# How a phosphorus autodoping tail responds to growth conditions

**Question.** Silicon is grown from SiH₂Cl₂ at 1000 °C on a substrate that has released phosphorus into the adjacent gas. The trapped phosphorus enters the growing layer and leaves a tail. How does the tail change if we double the growth rate, halve the escape time, double the solid-to-gas concentration ratio, double the height of the trapped gas, or pause before growing?

## The reference tail

**Student:** Which premises fix the shape of the tail?

**Lecturer:** Treat the trapped gas as a well-mixed reservoir of constant effective height $d$, holding $n$ phosphorus atoms per unit volume, with $n=n_0$ when growth starts at $t=0$. Nothing replenishes it, and the main stream carries no phosphorus. Atoms escape to that stream at the rate $nd/\tau$ per unit area, which defines the escape time $\tau$. The layer grows at constant rate $v$ and buries phosphorus at the concentration $C=Kn$, with $K$ independent of $n$ and $v$. Buried atoms do not move, and the temperature is fixed. The balance per unit area is

$$d\,\frac{\mathrm{d}n}{\mathrm{d}t}=-vKn-\frac{d}{\tau}\,n .$$

The solid formed at time $t$ lies a distance $x=vt$ from the interface, so

$$C(x)=C_0e^{-x/L},\qquad C_0=Kn_0,\qquad \frac1L=\frac Kd+\frac1{v\tau}.$$

**Student:** Two sinks compete. How do I tell which one controls the response?

**Lecturer:** Count where the atoms end up. In the limit of a thick layer the buried dose per unit area is

$$Q=\int_0^\infty C\,\mathrm{d}x=C_0L=f\,n_0d,\qquad f=\frac{KL}{d}.$$

Thus $f$ is the fraction of the initial inventory $n_0d$ that is buried, and $1-f=L/(v\tau)$ is the fraction that escapes. If a change multiplies $K/d$ by $a$ and $1/(v\tau)$ by $b$, the new decay length obeys

$$\frac{L'}{L}=\frac{1}{af+b(1-f)},$$

where primes mark the changed case and $f$ keeps its reference value. We also track the reach of the tail, the distance at which it falls to a chosen level $C_b<C_0$:

$$x_b=L\ln\frac{C_0}{C_b}.$$

For numbers, take a model reactor with the assumed values $d$ = 5 mm, $K$ = 40000, $\tau$ = 5 s and $n_0$ = 2.5 × 10¹² cm⁻³; all numerical results belong to this model. Set $v$ = 10 nm/s and $C_b$ = 1.0 × 10¹⁵ cm⁻³. Then $d/K$ = 125 nm and $v\tau$ = 50 nm, giving $L$ = 35.7 nm and $f$ = 0.286. Escape is the larger sink. In each change below, the parameters not mentioned keep these values.

## Doubling the growth rate

**Student:** Faster growth spreads the phosphorus through more silicon. I predict a lower concentration.

**Lecturer:** That would follow from a fixed incoming flux. Here the flux is $vKn$, which rises in proportion to $v$, so $C_0$ stays the same. Meanwhile each nanometre takes less time to grow, and a smaller fraction of the remaining phosphorus escapes while it grows. The tail must lengthen. Burial removes the same fraction per nanometre as before, so the length increases by less than a factor of two.

**Student:** But faster burial empties the reservoir sooner. How can the tail be longer?

**Lecturer:** It does empty sooner: the decay time $L/v$ drops from 3.57 s to 2.78 s. That is less than a halving, while the surface advances twice as fast. With $a=1$ and $b=1/2$,

$$\frac{L'}{L}=\frac{Q'}{Q}=\frac{2}{1+f},$$

an increase of 55.6 %. The gain has a ceiling: as $v\to\infty$, $L\to d/K$ and the whole inventory is buried.

## Halving the escape time

**Student:** Faster escape should shorten the tail. I expect half the length.

**Lecturer:** The sign is right, but you have doubled one sink and left the other alone, so more than half the length survives. With $a=1$ and $b=2$,

$$\frac{L'}{L}=\frac{Q'}{Q}=\frac{1}{2-f},$$

a decrease of 41.7 %. Since $v$ and $\tau$ enter the profile through their product, doubling $v$ and halving $\tau$ together restores the reference tail.

## Doubling the concentration ratio

**Student:** A larger $K$ puts more phosphorus into the solid. Surely the concentration then rises everywhere.

**Lecturer:** It doubles at the interface. But the supply is finite, and what is buried early is missing later. Expect a higher, steeper profile that crosses the old one. Because we are doubling the smaller sink, $L$ should respond less than it did to halving $\tau$. With $a=2$ and $b=1$,

$$\frac{L'}{L}=\frac1{1+f},\qquad \frac{Q'}{Q}=\frac{2}{1+f}.$$

The length falls by 22.2 % while the dose rises by 55.6 %. The profiles cross where $2e^{-x/L'}=e^{-x/L}$. Since $1/L'-1/L=K/d$, the crossing lies at

$$x^*=\frac dK\ln2,\qquad C^*=C_0\,2^{-1/f},$$

that is, at 86.6 nm and 8.84 × 10¹⁵ cm⁻³.

**Student:** Then does the reach grow or shrink?

**Lecturer:** That depends on the level you choose. For $C_b$ between $C^*$ and $C_0$ it grows. Our $C_b$ is below $C^*$, so it shrinks, from 164 nm to 147 nm.

## Doubling the reservoir height

**Student:** Twice the height at the same $n_0$ holds twice the phosphorus. This time the dose must double.

**Lecturer:** At fixed $\tau$ the escape flux $nd/\tau$ doubles too, so the fraction escaping per second is unchanged. Burial drains the larger inventory more slowly, which lengthens the tail, but burial is the smaller sink. With $a=1/2$ and $b=1$,

$$\frac{L'}{L}=\frac{Q'}{Q}=\frac{2}{2-f},$$

an increase of 16.7 %.

**Student:** Why hold $\tau$ fixed? I could hold the escape velocity $d/\tau$ fixed instead.

**Lecturer:** Then $\tau$ doubles with $d$, so $a=b=1/2$, and both $L$ and $Q$ double. Your prediction holds under that premise: the same two fluxes at a given $n$ must drain twice the inventory.

## Pausing before growth

**Student:** Waiting lets phosphorus escape, so it should steepen the tail just as a shorter $\tau$ does.

**Lecturer:** Waiting changes the starting concentration, and $L$ does not contain it. Let the reservoir start at $n_0$ and spend a time $t_p$ with $v=0$ and no resupply. The balance leaves $n_0e^{-t_p/\tau}$ when growth begins. The whole profile and its dose are multiplied by $e^{-t_p/\tau}$, and the reach shortens by $Lt_p/\tau$ as long as the interface concentration stays above $C_b$. For $t_p$ = 10 s the factor is 0.135 and the shortening is 71.4 nm.

Only the tail grown after the pause of 10 s runs parallel to the reference in the logarithmic plot of $C(x)$, where each line makes one change and keeps the other parameters at their reference values. Changing $v$, $\tau$ or $d$ tilts the line about the same $C_0$, while doubling $K$ makes it start higher and fall more steeply, crossing the reference at $x^*$ = 86.6 nm. Each line meets the level $C_b$ at its reach $x_b$.

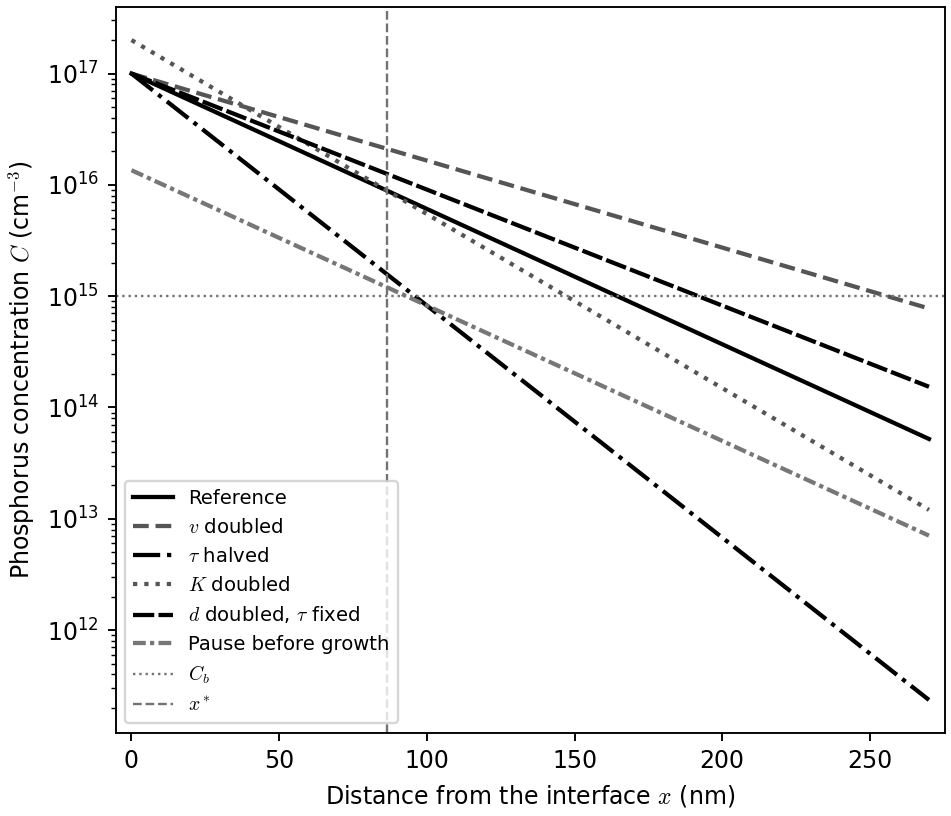

| Change | $C_0$ (cm⁻³) | $L$ (nm) | $Q$ (cm⁻²) | $x_b$ (nm) |
|---|---|---|---|---|
| Reference | 1.00 × 10¹⁷ | 35.7 | 3.57 × 10¹¹ | 164 |
| $v$ doubled | 1.00 × 10¹⁷ | 55.6 | 5.56 × 10¹¹ | 256 |
| $\tau$ halved | 1.00 × 10¹⁷ | 20.8 | 2.08 × 10¹¹ | 95.9 |
| $K$ doubled | 2.00 × 10¹⁷ | 27.8 | 5.56 × 10¹¹ | 147 |
| $d$ doubled, $\tau$ fixed | 1.00 × 10¹⁷ | 41.7 | 4.17 × 10¹¹ | 192 |
| $d$ doubled, $d/\tau$ fixed | 1.00 × 10¹⁷ | 71.4 | 7.14 × 10¹¹ | 329 |
| Pause of 10 s | 1.35 × 10¹⁶ | 35.7 | 4.83 × 10¹⁰ | 93.0 |

**Student:** Could a pause cancel the effect of doubling the growth rate?

**Lecturer:** It can restore the dose or the reach. Setting $e^{-t_p/\tau}L'=L$ restores the dose and requires

$$t_p=\tau\ln\frac{2}{1+f},$$

or 2.21 s. Setting $L'\left[\ln(C_0/C_b)-t_p/\tau\right]=L\ln(C_0/C_b)$ restores the reach and requires

$$t_p=\tau\,\frac{1-f}{2}\,\ln\frac{C_0}{C_b},$$

or 8.22 s. No pause restores the whole profile, because the decay length remains 55.6 nm.